\section*{Question}

Oxygen-18 gas exchanges with the top face of a bicrystal of a memory oxide. One flat grain boundary runs straight down from that face. I treat a model oxide, with an assumed diffusivity $D$ of 10⁻¹⁶ cm$^2$/s in the grains, an assumed diffusivity $D_b$ of 10⁻¹³ cm$^2$/s in the boundary, and an assumed boundary width $\delta$ of 1 nm. The anneal lasts 3600 s.

Let $z$ be the depth below the face and $y$ the distance from the mid-plane of the boundary. Let $c$ be the $^{18}$O fraction of the oxygen minus its initial value, and let $c_0$ be the constant value of $c$ at the face. For $y\ge\delta/2$ I was given this profile, due to Whipple:
\begin{equation}
\begin{split}
\frac{c}{c_0}={}&\operatorname{erfc}\frac{\eta}{2}
+\frac{\eta}{2\sqrt{\pi}}\int_1^{\Delta}\frac{d\sigma}{\sigma^{3/2}}\,e^{-\eta^2/(4\sigma)}\\
&\times\operatorname{erfc}\left\{\frac12\sqrt{\frac{\Delta-1}{\Delta-\sigma}}\left[\xi+\frac{\sigma-1}{\beta}\right]\right\},
\end{split}
\label{whipple}
\end{equation}
with
\begin{equation}
\eta=\frac{z}{\sqrt{Dt}},\quad
\xi=\frac{y-\delta/2}{\sqrt{Dt}},\quad
\Delta=\frac{D_b}{D},\quad
\beta=\frac{(\Delta-1)\,\delta}{2\sqrt{Dt}}.
\label{groups}
\end{equation}
How does it follow from the diffusion equation? Is there a second derivation that inverts no transform, and what does the variable $\sigma$ mean?

\section*{Answer}

Both derivations exist. The first uses a Fourier sine transform in depth and a Laplace transform in time. The second follows one random walker and asks how long it stays in the boundary. There $\sigma$ acquires a meaning: $Dt\sigma$ is the diffusivity of the walker added up over its path.

\subsection*{The equations to be solved}

The boundary is a slab $|y|<\delta/2$ between two half-infinite grains. The premises are as follows.
\begin{itemize}
\item $D$ and $D_b$ are constants, with $D_b>D$.
\item The oxide fills $z>0$, and $c=0$ everywhere at $t=0$.
\item The gas holds the whole face, slab included, at $c=c_0$ for $t>0$.
\item Slab and grains hold the same amount of oxygen per volume, and $c$ is continuous where they meet.
\item $c$ is uniform across the width of the slab.
\end{itemize}
The two grains are mirror images, so one of them suffices. Write $x=y-\delta/2\ge0$ and $u=c/c_0$. In the grain,
\begin{equation}
\frac{\partial u}{\partial t}=D\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}\right),\qquad x>0.
\label{grain}
\end{equation}
A piece of slab of unit area in the boundary plane holds an amount $\delta u$. It gains $\delta D_b\,\partial^2u/\partial z^2$ per unit time by transport along the slab. Through each of its two sides it gains $D\,\partial u/\partial x$, taken at $x=0$. Division by $\delta$ gives
\begin{equation}
\frac{\partial u}{\partial t}=D_b\frac{\partial^2u}{\partial z^2}+\frac{2D}{\delta}\frac{\partial u}{\partial x},\qquad x=0.
\label{slab}
\end{equation}
The remaining conditions are $u=1$ at $z=0$ and $u=0$ at $t=0$. We look for a bounded $u$.

\subsection*{First derivation: sine and Laplace transforms}

\textbf{Step 1: transform.} Define
\begin{equation}
U(x,k,p)=\int_0^\infty dt\,e^{-pt}\int_0^\infty dz\,\sin(kz)\,u(x,z,t),\qquad k,p>0.
\end{equation}
Two integrations by parts in $z$, with $u=1$ at the face and $u$ and $\partial u/\partial z$ vanishing at great depth, turn $\partial^2u/\partial z^2$ into $k/p-k^2U$. Since $u$ starts from zero, $\partial u/\partial t$ becomes $pU$. Equation \eqref{grain} is then
\begin{equation}
pU=D\frac{d^2U}{dx^2}+D\left(\frac{k}{p}-k^2U\right).
\end{equation}
Its bounded solutions are
\begin{equation}
U=\frac{Dk}{p\,(p+Dk^2)}+A\,e^{-qx},\qquad q=\sqrt{k^2+\frac pD}.
\label{general}
\end{equation}

\textbf{Step 2: fix the amplitude.} The slab condition \eqref{slab} becomes $pU=D_b(k/p-k^2U)-(2D/\delta)qA$ at $x=0$. Insert \eqref{general} and collect $A$:
\begin{equation}
\left(p+D_bk^2+\frac{2Dq}{\delta}\right)A
=\frac{D_bk}{p}-\frac{(p+D_bk^2)Dk}{p(p+Dk^2)}
=\frac{(D_b-D)k}{p+Dk^2}.
\end{equation}
Because $p+Dk^2=Dq^2$ and $p+D_bk^2=D[q^2+(\Delta-1)k^2]$,
\begin{equation}
A=\frac{(\Delta-1)\,k}{Dq^2\left[q^2+(\Delta-1)k^2+2q/\delta\right]}.
\label{amplitude}
\end{equation}

\textbf{Step 3: return to time.} The bracket is positive, so its reciprocal can be written with $1/b=\int_0^\infty e^{-b\lambda}d\lambda$. This gives
\begin{equation}
Ae^{-qx}=(\Delta-1)k\int_0^\infty d\lambda\;e^{-(\Delta-1)k^2\lambda}\,e^{-\lambda q^2}\,\frac{e^{-q(x+2\lambda/\delta)}}{Dq^2}.
\label{split}
\end{equation}
Each factor now has a simple origin in time. One-dimensional diffusion from a surface held at 1 gives $\operatorname{erfc}[X/(2\sqrt{Dt})]$ at depth $X$. Its Laplace transform solves $pw=Dw''$ with $w(0)=1/p$, and is therefore $e^{-X\sqrt{p/D}}/p$. Multiplying the time function by $e^{-Dk^2t}$ replaces $p$ by $p+Dk^2=Dq^2$. Hence
\begin{equation}
e^{-Dk^2t}\operatorname{erfc}\frac{X}{2\sqrt{Dt}}\quad\text{has the transform}\quad\frac{e^{-qX}}{Dq^2}.
\end{equation}
The factor $e^{-\lambda q^2}=e^{-\lambda k^2}e^{-p\lambda/D}$ delays this function by the time $\lambda/D$ and multiplies it by $e^{-\lambda k^2}$. The delayed function vanishes for $\lambda>Dt$. For $\lambda<Dt$ the two exponentials combine to $e^{-\lambda k^2}e^{-k^2(Dt-\lambda)}=e^{-k^2Dt}$. The second term of \eqref{general} thus belongs to
\begin{equation}
(\Delta-1)\int_0^{Dt}d\lambda\;k\,e^{-k^2[Dt+(\Delta-1)\lambda]}\operatorname{erfc}\frac{x+2\lambda/\delta}{2\sqrt{Dt-\lambda}}.
\label{timeform}
\end{equation}
The integrands are positive, so the $\lambda$ and $t$ integrals may be exchanged. The first term of \eqref{general} belongs to
\begin{equation}
\frac{1-e^{-Dk^2t}}{k}=\int_0^{Dt}k\,e^{-ak^2}\,da .
\label{firstterm}
\end{equation}

\textbf{Step 4: return to depth.} Both results contain $k\,e^{-ak^2}$. This is the sine transform of
\begin{equation}
K(z,a)=\frac{z}{2\sqrt\pi\,a^{3/2}}\,e^{-z^2/(4a)},
\qquad \int_0^\infty K(z,a)\sin(kz)\,dz=k\,e^{-ak^2}.
\label{kernel}
\end{equation}
Moreover $K=\partial_a\operatorname{erfc}[z/(2\sqrt a)]$, so \eqref{firstterm} yields $\int_0^{Dt}K\,da=\operatorname{erfc}(\eta/2)$. In \eqref{timeform} put $a=Dt\sigma$, that is,
\begin{equation}
\sigma=1+\frac{(\Delta-1)\lambda}{Dt},\qquad
d\lambda=\frac{Dt\,d\sigma}{\Delta-1},\qquad
Dt-\lambda=Dt\,\frac{\Delta-\sigma}{\Delta-1}.
\end{equation}
Then $Dt\,K(z,Dt\sigma)=\eta\,\sigma^{-3/2}e^{-\eta^2/(4\sigma)}/(2\sqrt\pi)$. Also $(x+2\lambda/\delta)/\sqrt{Dt}=\xi+(\sigma-1)/\beta$, with $\beta$ as in \eqref{groups}. The sum of the two terms is \eqref{whipple}.

\subsection*{Second derivation: time spent in the boundary}

\textbf{Step 1: a walker.} Let a walker start at $(x,z)$ and move for a time $t$. Its sideways position $X_r$ at time $r$ is built from a reflecting Brownian path. Take a standard Brownian motion $W_T$ and set
\begin{equation}
R_T=x+\sqrt{2D}\,W_T+\ell_T,\qquad
\ell_T=\max\left[0,\max_{T'\le T}\left(-x-\sqrt{2D}\,W_{T'}\right)\right].
\label{reflect}
\end{equation}
By Skorokhod's lemma $R_T\ge0$, and the push $\ell_T$ grows at moments when $R_T=0$. These moments have zero total duration. Now let the walker rest at the wall: run the path on the longer clock
\begin{equation}
r(T)=T+\frac{\delta}{2D}\,\ell_T,\qquad X_{r(T)}=R_T .
\label{clock}
\end{equation}
Here $T$ is time spent in the grain, and the added term is the time $\tau_r$ spent at $x=0$, in the slab. So $X$ diffuses with $D$ in the grain, and while it sits in the slab it receives a push of $2D/\delta$ per unit time.

In depth the walker diffuses independently, with $D$ in the grain and $D_b$ in the slab:
\begin{equation}
Z_r=z+\sqrt2\,B_{a(r)},\qquad a(r)=D(r-\tau_r)+D_b\tau_r,
\label{depthclock}
\end{equation}
where $B$ is a standard Brownian motion independent of $W$.

\textbf{Step 2: $u$ is a hitting probability.} Follow $u(X_r,Z_r,t-r)$ until the walker reaches $z=0$ or until $r=t$. By It\^o's formula its mean rate of change is
\begin{equation}
-\frac{\partial u}{\partial t}+
\begin{cases}
D\left(\partial_x^2u+\partial_z^2u\right), & X_r>0,\\
D_b\,\partial_z^2u+(2D/\delta)\,\partial_xu, & X_r=0.
\end{cases}
\end{equation}
Both cases vanish, by \eqref{grain} and \eqref{slab}. Since $u$ is bounded, its starting value equals the mean of its final value. The final value is 1 if the walker has reached the face and 0 if it has not. Therefore
\begin{equation}
u(x,z,t)=\text{probability that the walker reaches }z=0\text{ before time }t .
\end{equation}

\textbf{Step 3: condition on the slab time.} Once the sideways path is known, the depth motion is Brownian motion on a known clock. The reflection principle gives the probability that it has reached the face:
\begin{equation}
g(\tau_t)=\operatorname{erfc}\frac{z}{2\sqrt{Dt+(D_b-D)\tau_t}},\qquad u=\langle g(\tau_t)\rangle .
\label{mean}
\end{equation}

\textbf{Step 4: the law of the slab time.} For $0<s<t$, the event $\tau_t>s$ means that less than $t-s$ was spent in the grain. Since $r(T)$ increases, this is the event $r(t-s)>t$, which by \eqref{clock} reads $\ell_{t-s}>2Ds/\delta$. By \eqref{reflect} this requires the maximum of $-\sqrt{2D}\,W$ up to grain time $t-s$ to exceed $x+2Ds/\delta$. The reflection principle, applied to $W$, gives
\begin{equation}
P(\tau_t>s)=\operatorname{erfc}\frac{x+2Ds/\delta}{2\sqrt{D(t-s)}} .
\label{law}
\end{equation}

\textbf{Step 5: average.} Write $g(\tau_t)=g(0)+\int_0^{\tau_t}g'(s)\,ds$ and take the mean:
\begin{equation}
u=g(0)+\int_0^t g'(s)\,P(\tau_t>s)\,ds .
\label{average}
\end{equation}
The first term is $\operatorname{erfc}(\eta/2)$. For the second, set $\sigma=1+(\Delta-1)s/t$, which makes the depth clock $Dt+(D_b-D)s=Dt\sigma$. Differentiation of the error function gives
\begin{equation}
g'(s)\,ds=\frac{d}{d\sigma}\operatorname{erfc}\frac{\eta}{2\sqrt\sigma}\,d\sigma
=\frac{\eta}{2\sqrt\pi}\,\sigma^{-3/2}e^{-\eta^2/(4\sigma)}\,d\sigma .
\end{equation}
With $s=t(\sigma-1)/(\Delta-1)$ and $t-s=t(\Delta-\sigma)/(\Delta-1)$, the law \eqref{law} becomes the second error function in \eqref{whipple}. This completes the second derivation.

So $\sigma=1$ stands for a path that never enters the slab, and $\sigma=\Delta$ for one that stays there throughout.

\subsection*{Your anneal in numbers}

For the assumed parameters, $\sqrt{Dt}$ is 6 nm, $\Delta$ is 1000 and $\beta$ is 83.2. By \eqref{law}, the mean slab time $\int_0^tP(\tau_t>s)\,ds$ of a walker that starts in the slab is 315 s.

The formula also yields a bound. The square root in \eqref{whipple} is at least 1 and $(\sigma-1)/\beta\ge0$, so the second error function is at most $\operatorname{erfc}(\xi/2)$. Integrating the rest gives
\begin{equation}
0\le u-\operatorname{erfc}\frac\eta2\le
\operatorname{erfc}\frac\xi2\left[\operatorname{erfc}\frac{\eta}{2\sqrt\Delta}-\operatorname{erfc}\frac\eta2\right].
\label{bound}
\end{equation}
At a depth of 60 nm the grain term $\operatorname{erfc}(\eta/2)$ is 1.54 × 10⁻¹². The full profile at that depth is:

\begin{center}
\begin{tabular}{lll}
$x$ (nm) & $c/c_0$ from \eqref{whipple} & right side of \eqref{bound}\\
\hline
0 & 0.380 & 0.823\\
6 & 0.148 & 0.395\\
12 & 0.0392 & 0.129
\end{tabular}
\end{center}

At all three positions the boundary contribution exceeds the grain term. These values belong to the model oxide with its assumed parameters.

The plot below shows $c/c_0$ from \eqref{whipple} against depth at the three distances $x$ of the table, together with the grain term $\operatorname{erfc}(\eta/2)$ alone, for $D$ = 10⁻¹⁶ cm$^2$/s, $D_b$ = 10⁻¹³ cm$^2$/s, $\delta$ = 1 nm and $t$ = 3600 s. The grain term dies out within a few lengths $\sqrt{Dt}$ of the face, while the full profiles continue in tails that reach much deeper and are lower farther from the boundary.

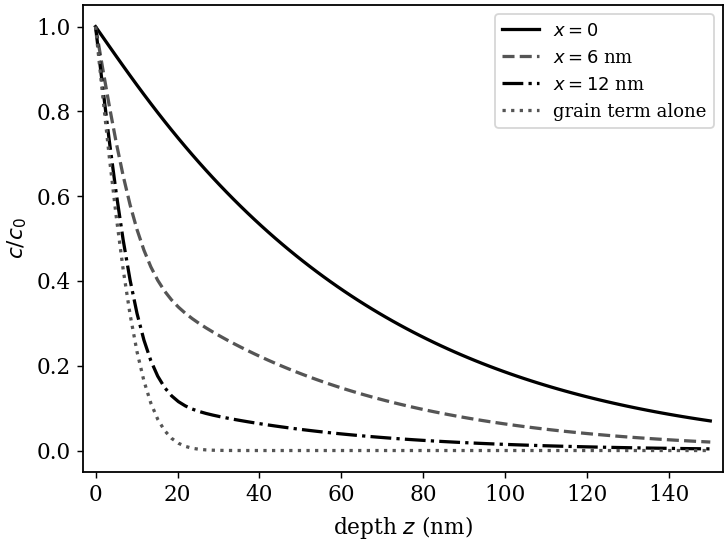

\subsection*{What each route assumes}

\textbf{Both routes} use the premises listed at the start: constant diffusivities, a half-infinite oxide, a face held at $c_0$ from the first moment, and a slab with no concentration difference across its width. Formula \eqref{whipple} solves the problem under these premises.

\textbf{The transform route} further assumes that $u$ has a sine transform in $z$, that $u$ and $\partial u/\partial z$ vanish at great depth, and that derivatives in $x$ and $t$ may be taken through the transforms. Boundedness in $x$ removes the growing exponential $e^{qx}$. The return to $z$ and $t$ rests on the uniqueness of both transforms.

\textbf{The walker route} assumes that $u$ is bounded, takes its initial and surface values continuously away from the edge $z=t=0$, and has continuous derivatives up to $x=0$, as It\^o's formula requires. It needs no decay in depth. It also gives uniqueness: every solution with these properties equals the same hitting probability, and hence \eqref{whipple}.